\section*{Question}

\textbf{How large is the threshold spread caused by a metal gate with two grain orientations?}

A planar silicon transistor has a polycrystalline TiN gate with grains 10 nm across. Suppose that each grain turns one of two crystal faces towards the oxide, that the work functions of the two faces differ by $D$, and that they occur with probabilities $p$ and $1-p$. I would like to derive the standard deviation of the threshold voltage among transistors that are identical apart from their grains.

Three points puzzle me. The gate is a single conductor, so how can its parts act as if they were at different voltages? Why should the threshold follow the plain area average of the work function, with no capacitance ratio in front? And what changes if the grains are unequal or are cut by the gate edge? Could someone go through this from the premises and then put in numbers?

\section*{Answer}

For a gate of area $A$ made of $n=A/a$ independent grains of equal area $a$, the area-averaged threshold voltage has the standard deviation
\begin{equation}
\sigma_{V_T}=\frac{D}{q}\sqrt{p(1-p)\,\frac{a}{A}},
\label{eq:result}
\end{equation}
where $D$ is an energy and $q>0$ is the elementary charge. The derivation has two halves. Electrostatics shows that the threshold of one device is a constant plus the area average of its work function divided by $q$. Counting then gives the variance of that average from device to device.

\subsection*{1. Premises and conventions}

The gate covers the rectangle $0<x<L$, $0<y<W$, so that $A=LW$, and the channel runs along $x$. The coordinate $z$ points into the silicon. The transistor is an n-channel device, described by the following model.

\begin{enumerate}
\item \textbf{Stack.} An oxide of permittivity $\varepsilon_{ox}$ fills $-t_{ox}<z<0$, and a silicon layer of permittivity $\varepsilon_s$ fills $0<z<t_s$. Below it lies a heavily doped p-type ground plane, treated as an equipotential with work function $\Phi_s$. The electrostatic potential $\psi$ and the gate voltage $V_G$ are measured from this plane.

\item \textbf{Charge.} The silicon layer is depleted and carries the uniform charge density $-qN_A$. The oxide and its interface with the silicon carry no charge. Mobile carriers are left out of Poisson's equation.

\item \textbf{Long channel.} No electric flux crosses the four side walls of the stack. Source and drain therefore do not act on the potential.

\item \textbf{Grains.} The gate is one conductor with one Fermi level. Its face towards the oxide is tiled by $n$ grains of equal area $a$, with $n=A/a$ a whole number. The work function is constant over each grain. It equals $\Phi_1$ with probability $p$ and $\Phi_2=\Phi_1-D$ with probability $1-p$, where $D>0$ and $0<p<1$. These are effective work functions against the oxide, with any interface dipole included.

\item \textbf{Independence.} The orientations of different grains are independent, and no other property varies between devices.

\item \textbf{Threshold.} The area-averaged threshold $V_T$ is the gate voltage at which the surface potential $\psi_s(x,y)=\psi(x,y,0)$, averaged over the gate area, reaches a fixed value $\psi_T$ that is the same for all devices.
\end{enumerate}

Two kinds of average occur. A bar denotes the average over the area of one device,
\begin{equation}
\bar f=\frac{1}{A}\int_0^L\!\!\int_0^W f(x,y)\,dy\,dx ,
\end{equation}
while $\mathrm{E}$ and $\mathrm{Var}$ denote the mean and the variance over the ensemble of devices.

\subsection*{2. The potential at the gate}

A conductor in equilibrium has a uniform Fermi level, and the potential just outside it depends on the local work function. Let $E_0$ be the reference level from which work functions are measured. It follows the potential energy of an electron, so $E_0+q\psi$ is the same everywhere.

At the ground plane, whose Fermi level is $E_F$, we have $\psi=0$ and $E_0=E_F+\Phi_s$. The gate voltage lowers the Fermi level of the metal to $E_F-qV_G$. Just outside a point of the gate with work function $\Phi(x,y)$, the reference level is therefore $E_0=E_F-qV_G+\Phi(x,y)$. Call the potential there $\psi_g(x,y)=\psi(x,y,-t_{ox})$. Equating $E_0+q\psi$ at the two places gives
\begin{equation}
E_F-qV_G+\Phi(x,y)+q\psi_g(x,y)=E_F+\Phi_s ,
\end{equation}
or
\begin{equation}
\psi_g(x,y)=V_G-\frac{\Phi(x,y)-\Phi_s}{q}.
\label{eq:gate}
\end{equation}
This settles your first point. The whole gate is at one voltage $V_G$, but the potential that it presents to the oxide is lower by $D/q$ over a grain of type 1 than over a grain of type 2.

\subsection*{3. Averaging Poisson's equation}

By premises 1 and 2, the potential obeys
\begin{equation}
\nabla^2\psi=0 \quad\text{in the oxide},\qquad
\nabla^2\psi=\frac{qN_A}{\varepsilon_s}\quad\text{in the silicon}.
\label{eq:poisson}
\end{equation}
It equals $\psi_g$ at the gate and vanishes at $z=t_s$. At $z=0$ both $\psi$ and $\varepsilon\,\partial_z\psi$ are continuous.

Premise 6 asks for the area average of this three-dimensional solution, so we average the equations at fixed $z$. The second derivative along $x$ integrates to a boundary term,
\begin{equation}
\overline{\partial_x^2\psi}=\frac{1}{A}\int_0^W\Big[\partial_x\psi\Big]_{x=0}^{x=L}\,dy=0 ,
\end{equation}
which vanishes by premise 3. The same holds along $y$. The permittivities and thicknesses do not depend on $x$ or $y$, so the boundary and matching conditions can be averaged term by term as well. The function $\bar\psi(z)$ thus solves the one-dimensional problem
\begin{equation}
\bar\psi''=0\quad(-t_{ox}<z<0),\qquad
\bar\psi''=\frac{qN_A}{\varepsilon_s}\quad(0<z<t_s),
\end{equation}
with $\bar\psi(t_s)=0$ and, from \eqref{eq:gate},
\begin{equation}
\bar\psi(-t_{ox})=\bar\psi_g=V_G-\frac{\bar\Phi-\Phi_s}{q}.
\label{eq:gatebar}
\end{equation}

In the oxide the solution is a straight line, and in the silicon it is a parabola. Written in terms of their common value $\bar\psi_s$ at $z=0$, they are
\begin{align}
\bar\psi(z)&=\bar\psi_s+(\bar\psi_s-\bar\psi_g)\frac{z}{t_{ox}} &&\text{(oxide)},\\
\bar\psi(z)&=\bar\psi_s\Big(1-\frac{z}{t_s}\Big)+\frac{qN_A}{2\varepsilon_s}\,z\,(z-t_s) &&\text{(silicon)}.
\end{align}
Their slopes at the interface are $(\bar\psi_s-\bar\psi_g)/t_{ox}$ and $-\bar\psi_s/t_s-qN_At_s/(2\varepsilon_s)$. Introduce the capacitances per unit area $C_{ox}=\varepsilon_{ox}/t_{ox}$ and $C_s=\varepsilon_s/t_s$. Continuity of $\varepsilon\bar\psi'$ then reads
\begin{equation}
C_{ox}(\bar\psi_g-\bar\psi_s)=C_s\bar\psi_s+\frac{qN_At_s}{2}.
\end{equation}
Solving for $\bar\psi_g$ and inserting \eqref{eq:gatebar}, we obtain
\begin{equation}
V_G=\frac{\bar\Phi-\Phi_s}{q}+m\bar\psi_s+\frac{qN_At_s}{2C_{ox}},
\qquad m=1+\frac{C_s}{C_{ox}}.
\label{eq:control}
\end{equation}

\subsection*{4. The threshold of one device}

Setting $\bar\psi_s=\psi_T$ in \eqref{eq:control} gives
\begin{equation}
V_T=\frac{\bar\Phi}{q}+V_0,\qquad
V_0=-\frac{\Phi_s}{q}+m\psi_T+\frac{qN_At_s}{2C_{ox}}.
\label{eq:vt}
\end{equation}
By premise 5 the constant $V_0$ is common to all devices. A higher mean work function raises the threshold, with the coefficient $1/q$.

This settles your second point. At fixed gate voltage, a change $\Delta\bar\Phi$ moves the mean surface potential by $-\Delta\bar\Phi/(qm)$, and here the capacitance ratio does appear. The gate voltage that restores the surface potential acts through the same divider, moving it by $\Delta V_G/m$. The two shifts cancel when $\Delta V_G=\Delta\bar\Phi/q$, so $m$ drops out of the threshold shift.

The averaging made no assumption about the size of the grains compared with the oxide thickness, and it did not require the surface potential to be uniform. Two gates with the same $\bar\Phi$ have the same $V_T$, however their grains are arranged.

\subsection*{5. The variance over devices}

Give grain $i$ the indicator $X_i$, equal to 1 if the grain is of type 1 and to 0 otherwise. Its work function is $\Phi_2+DX_i$. Each grain covers the fraction $a/A=1/n$ of the gate, so
\begin{equation}
\bar\Phi=\frac{1}{n}\sum_{i=1}^n(\Phi_2+DX_i)=\Phi_2+D\,\frac{K}{n},
\qquad K=\sum_{i=1}^nX_i .
\end{equation}
Here $K$ is the number of grains of type 1. With $V_2=V_0+\Phi_2/q$, the threshold of a gate made entirely of type 2, equation \eqref{eq:vt} becomes
\begin{equation}
V_T=V_2+\frac{D}{q}\,\frac{K}{n}.
\label{eq:count}
\end{equation}

For a single grain, $\mathrm{E}[X_i]=p\cdot1+(1-p)\cdot0=p$. Since $X_i$ is 0 or 1, we have $X_i^2=X_i$, and hence
\begin{equation}
\mathrm{Var}\,X_i=\mathrm{E}[X_i^2]-\mathrm{E}[X_i]^2=p-p^2=p(1-p).
\end{equation}
The mean of a sum is the sum of the means, so $\mathrm{E}[K]=np$ and
\begin{equation}
\mathrm{E}[V_T]=V_2+\frac{pD}{q},
\label{eq:mean}
\end{equation}
whatever the gate area. For the variance, expand the square of $K-np=\sum_i(X_i-p)$:
\begin{equation}
\mathrm{Var}\,K=\sum_{i}\mathrm{E}\big[(X_i-p)^2\big]
+\sum_{i\ne j}\mathrm{E}\big[(X_i-p)(X_j-p)\big].
\label{eq:double}
\end{equation}
The first sum has $n$ terms, each equal to $p(1-p)$. By independence, each term of the second sum factorises into $\mathrm{E}[X_i-p]\,\mathrm{E}[X_j-p]$, which is zero. Therefore $\mathrm{Var}\,K=np(1-p)$.

In \eqref{eq:count} the constant $V_2$ adds nothing to the variance, and the factor in front of $K$ enters squared:
\begin{equation}
\sigma_{V_T}^2=\Big(\frac{D}{qn}\Big)^2np(1-p)=\Big(\frac{D}{q}\Big)^2\frac{p(1-p)}{n}.
\label{eq:var}
\end{equation}
Taking the square root and putting $n=A/a$ gives \eqref{eq:result}, which thus holds under premises 1 to 6 for every whole number $n\ge1$.

\subsection*{6. Consequences}

The oxide thickness, the permittivities and the doping are absent from \eqref{eq:var}. Changing them moves the mean threshold and leaves this spread as it is. The spread is also unchanged when $p$ and $1-p$ are exchanged. Since $p(1-p)=\tfrac14-(p-\tfrac12)^2$, it is largest for an equal mixture, where it equals $D/(2q\sqrt n)$.

For square grains of side $d$ we have $a=d^2$, and
\begin{equation}
\sigma_{V_T}=\frac{D}{q}\sqrt{p(1-p)}\;\frac{d}{\sqrt{LW}}.
\label{eq:square}
\end{equation}
Halving the spread takes either grains of half the side or a gate of four times the area.

For two transistors with separate, independent gates of the same area, the variances add in the difference $\Delta V_T$ of their thresholds. Defining the matching coefficient $A_{VT}$ by this pair difference, we find
\begin{equation}
\sigma_{\Delta V_T}=\sqrt2\,\sigma_{V_T}=\frac{A_{VT}}{\sqrt A},
\qquad A_{VT}=\frac{D}{q}\sqrt{2p(1-p)\,a}.
\label{eq:pair}
\end{equation}

The same premises fix the whole distribution. A particular arrangement with $k$ grains of type 1 has probability $p^k(1-p)^{n-k}$, and there are $\binom nk$ such arrangements. Thus
\begin{equation}
\Pr\Big(V_T=V_2+\frac{kD}{qn}\Big)=\binom nk p^k(1-p)^{n-k},
\qquad k=0,\dots,n .
\label{eq:binom}
\end{equation}
The threshold takes $n+1$ values, spaced by $D/(qn)$ and confined between $V_2$ and $V_2+D/q$. Independence also gives the cumulant generating function of $K$,
\begin{equation}
\ln\mathrm{E}\big[e^{\theta K}\big]=n\ln\big(1-p+pe^{\theta}\big).
\end{equation}
Its second derivative at $\theta=0$ returns $np(1-p)$, and its third is $np(1-p)(1-2p)$. The skewness is the third cumulant divided by the variance to the power $3/2$. It is unchanged by the shift and positive scale factor in \eqref{eq:count}, so for the threshold it is
\begin{equation}
\gamma=\frac{1-2p}{\sqrt{np(1-p)}}.
\label{eq:skew}
\end{equation}
By the de Moivre--Laplace theorem, the standardised threshold tends to a normal variable as $n\to\infty$ at fixed $p$.

\subsection*{7. Unequal, cut and correlated grains}

For your third point, note that \eqref{eq:vt} did not use the shapes or sizes of the grains. Let grain $i$ cover an area $a_i$ of the gate, with $\sum_ia_i=A$, and let the orientations be independent of each other and of these areas. Then
\begin{equation}
V_T=V_2+\frac{D}{q}\sum_i\frac{a_i}{A}X_i .
\end{equation}
For given areas the mean is still \eqref{eq:mean}. The cross terms vanish as in \eqref{eq:double}, and each diagonal term carries the weight $(a_i/A)^2$. Hence
\begin{equation}
\sigma_{V_T}^2=\Big(\frac{D}{q}\Big)^2p(1-p)\,\frac{a_{\rm eff}}{A},
\qquad a_{\rm eff}=\frac{1}{A}\sum_ia_i^2 .
\label{eq:aeff}
\end{equation}
The area to use in \eqref{eq:result} is therefore the area-weighted mean grain area. If the $n$ areas have mean $a=A/n$ and standard deviation $ca$, then $\sum_ia_i^2=na^2(1+c^2)$ and $a_{\rm eff}=a(1+c^2)$. For a given number of grains, equal areas give the smallest spread.

The areas may themselves vary between devices. By the law of total variance, the variance of $V_T$ is the mean of its variance at given areas plus the variance of its mean at given areas. The second part is zero, because \eqref{eq:mean} does not contain the areas. Equation \eqref{eq:aeff} then holds with $a_{\rm eff}$ replaced by $\mathrm{E}[a_{\rm eff}]$.

Apply this to a square lattice of grains of side $d$, parallel to the gate edges but displaced at random. Take $L=M_xd$ and $W=M_yd$ with whole numbers $M_x$ and $M_y$. Along $x$ the gate covers one piece of length $sd$, then $M_x-1$ whole grains, then one piece of length $(1-s)d$. With $s$ uniform between 0 and 1, the mean sum of the squared lengths is
\begin{equation}
d^2\int_0^1\big[M_x-1+s^2+(1-s)^2\big]\,ds=d^2\Big(M_x-\frac13\Big).
\end{equation}
The sum of squared areas is the product of the sums along $x$ and $y$. For independent displacements in the two directions, its mean is the product of their means. Dividing by $A=M_xM_yd^2$ gives
\begin{equation}
\mathrm{E}[a_{\rm eff}]=d^2\Big(1-\frac{1}{3M_x}\Big)\Big(1-\frac{1}{3M_y}\Big).
\label{eq:cut}
\end{equation}
Cutting by the edges thus lowers the spread. For a square gate with $M_x=M_y=M$, it multiplies \eqref{eq:square} by $1-1/(3M)$.

Finally, return to equal grains and drop independence. If every pair of grains in a gate has the same correlation coefficient $\rho\ge0$, each of the $n(n-1)$ cross terms in \eqref{eq:double} equals $\rho\,p(1-p)$, and
\begin{equation}
\sigma_{V_T}^2=\Big(\frac{D}{q}\Big)^2p(1-p)\Big[\rho+\frac{1-\rho}{n}\Big].
\end{equation}
The part proportional to $\rho$ survives as $n\to\infty$. The decrease as $A^{-1/2}$ in \eqref{eq:result} comes from the vanishing of the cross terms.

\subsection*{8. Relation to a threshold defined by conductance}

Premise 6 defines the threshold by a potential. To connect it with a current, keep the other premises and add a transport model. The electrons form a nondegenerate sheet at temperature $T$, too dilute to alter $\psi$, with the local sheet conductance
\begin{equation}
g(x,y)=g_T\exp\frac{q\,[\psi_s(x,y)-\psi_T]}{k_BT},
\end{equation}
where $g_T$ is a constant. Ideal contacts lie along $x=0$ and $x=L$, and no current crosses the other two edges. Let $G$ be the conductance in the limit of small drain voltage. Define $V_C$ as the gate voltage at which $G=g_TW/L$, so that $V_C=V_T$ for a uniform gate.

Write $u=q(\psi_s-\bar\psi_s)/(k_BT)$, which has $\bar u=0$. The problem \eqref{eq:poisson} is linear, and a change of $V_G$ adds a laterally uniform solution, so $u$ does not depend on $V_G$. Equations \eqref{eq:control} and \eqref{eq:vt} give $\bar\psi_s-\psi_T=(V_G-V_T)/m$. Therefore
\begin{equation}
G=\frac{W}{L}\,g_T\,\Gamma\exp\frac{q(V_G-V_T)}{mk_BT},
\qquad
V_C=V_T-\frac{mk_BT}{q}\ln\Gamma ,
\label{eq:vc}
\end{equation}
where $\Gamma$ is the effective sheet conductance of the dimensionless pattern $e^u$.

Two variational principles bound $\Gamma$. By Dirichlet's principle, the true voltage profile minimises the dissipation at a given applied voltage; a trial profile linear in $x$ gives $G\le(W/L)\,\bar g$. By Thomson's principle, the true current pattern minimises the dissipation at a given total current; a uniform trial current gives $1/G\le(L/W)\,\overline{1/g}$. Together they yield
\begin{equation}
-\ln\overline{e^{-u}}\le\ln\Gamma\le\ln\overline{e^{u}} .
\label{eq:bounds}
\end{equation}

The range of $u$ follows from the maximum principle. The difference between the potentials of two gates at the same $V_G$ obeys $\nabla\cdot(\varepsilon\nabla\Delta\psi)=0$, vanishes at the ground plane and has no flux through the side walls. If it has one sign at the gate, it has that sign throughout. Hence $\psi_s$ lies everywhere between its values for the two uniform gates of types 1 and 2, which differ by $D/(qm)$ according to \eqref{eq:control}. So $u$ is confined to an interval of length $r=D/(mk_BT)$.

Hoeffding's lemma states that a variable of zero mean, confined to an interval of length $r$, satisfies $\overline{e^{\pm u}}\le e^{r^2/8}$. With \eqref{eq:vc} and \eqref{eq:bounds}, every device then obeys
\begin{equation}
|V_C-V_T|\le\delta,\qquad \delta=\frac{mk_BT}{q}\,\frac{r^2}{8}=\frac{D^2}{8qmk_BT}.
\label{eq:delta}
\end{equation}
The standard deviation of $V_C-V_T$ is thus at most $\delta$. By the triangle inequality, the standard deviations of $V_C$ and $V_T$ differ by at most $\delta$ as well. Since $\delta$ is of second order in $D$, equation \eqref{eq:result} is also the leading term in the spread of $V_C$ as $D\to0$ at fixed $n$, $p$ and $T$. A sufficient condition for using it for $V_C$ is $\delta\ll\sigma_{V_T}$.

\subsection*{9. Numerical illustration}

Take a planar silicon transistor with $L=50$ nm and $W=50$ nm at 300 K. Its TiN gate is modelled as square grains of side $d=10$ nm, aligned with the gate edges. For the two orientations we assume $D=0.2$ eV and $p=0.6$. For the stack we assume an oxide with $t_{ox}=1$ nm and relative permittivity 3.9, and a depleted layer with $t_s=20$ nm. The relative permittivity of silicon is 11.7 (compiled value at 300 K, Ioffe Institute). The results rest on the assumed parameters and belong to this model gate.

The grain area is $a=100$ nm$^2$, so the gate holds $n=25$ grains. Equation \eqref{eq:result} gives
\begin{equation}
\sigma_{V_T}=200\ \mathrm{mV}\times\sqrt{ \frac{ 0.24 }{ 25 } }=19.6\ \mathrm{mV}.
\end{equation}
The stack has $m=1.15$. At fixed gate voltage the mean surface potential therefore has the standard deviation $\sigma_{V_T}/m=17.0$ mV. By \eqref{eq:pair}, the threshold difference of a pair has the standard deviation 27.7 mV, and $A_{VT}=1.39$ V\,nm. If the grain lattice is instead displaced at random, \eqref{eq:cut} with $M=5$ lowers the single-device spread to 18.3 mV.

The plot below shows $\sigma_{V_T}$ against the side of a square gate for $d=10$ nm, $D=0.2$ eV and $p=0.6$; the curves are exact where $L/d$ is a whole number. For independent, aligned grains the spread falls as $1/L$, and displacing the lattice lowers it appreciably only when the gate is a few grains wide. A correlation of just $\rho=0.01$ between all pairs of grains matters instead for large gates, where the spread levels off towards $(D/q)\sqrt{\rho\,p(1-p)}=9.8$ mV.

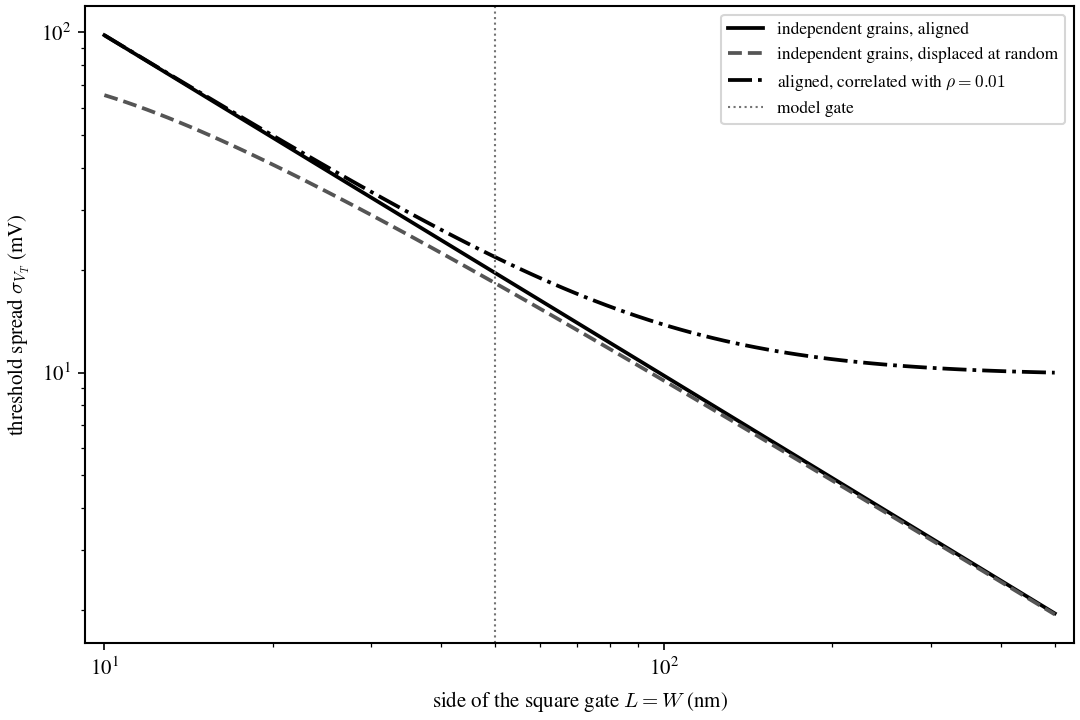

For the aligned lattice, the mean threshold lies 120 mV above $V_2$, and changing the orientation of one grain moves the threshold by 8 mV. The skewness \eqref{eq:skew} is $\gamma=-0.0816$. A device lies more than two standard deviations from the mean when $K\le10$ or $K\ge20$. Summing \eqref{eq:binom} over these values gives a probability of 6.38\,\%, larger than the 4.55\,\% of a normal distribution with the same variance.

The bound \eqref{eq:delta} is $\delta=168$ mV. It exceeds $\sigma_{V_T}$, so the sufficient condition of section 8 is not met for these parameters. The spread of 19.6 mV is that of the area-averaged threshold defined in premise 6.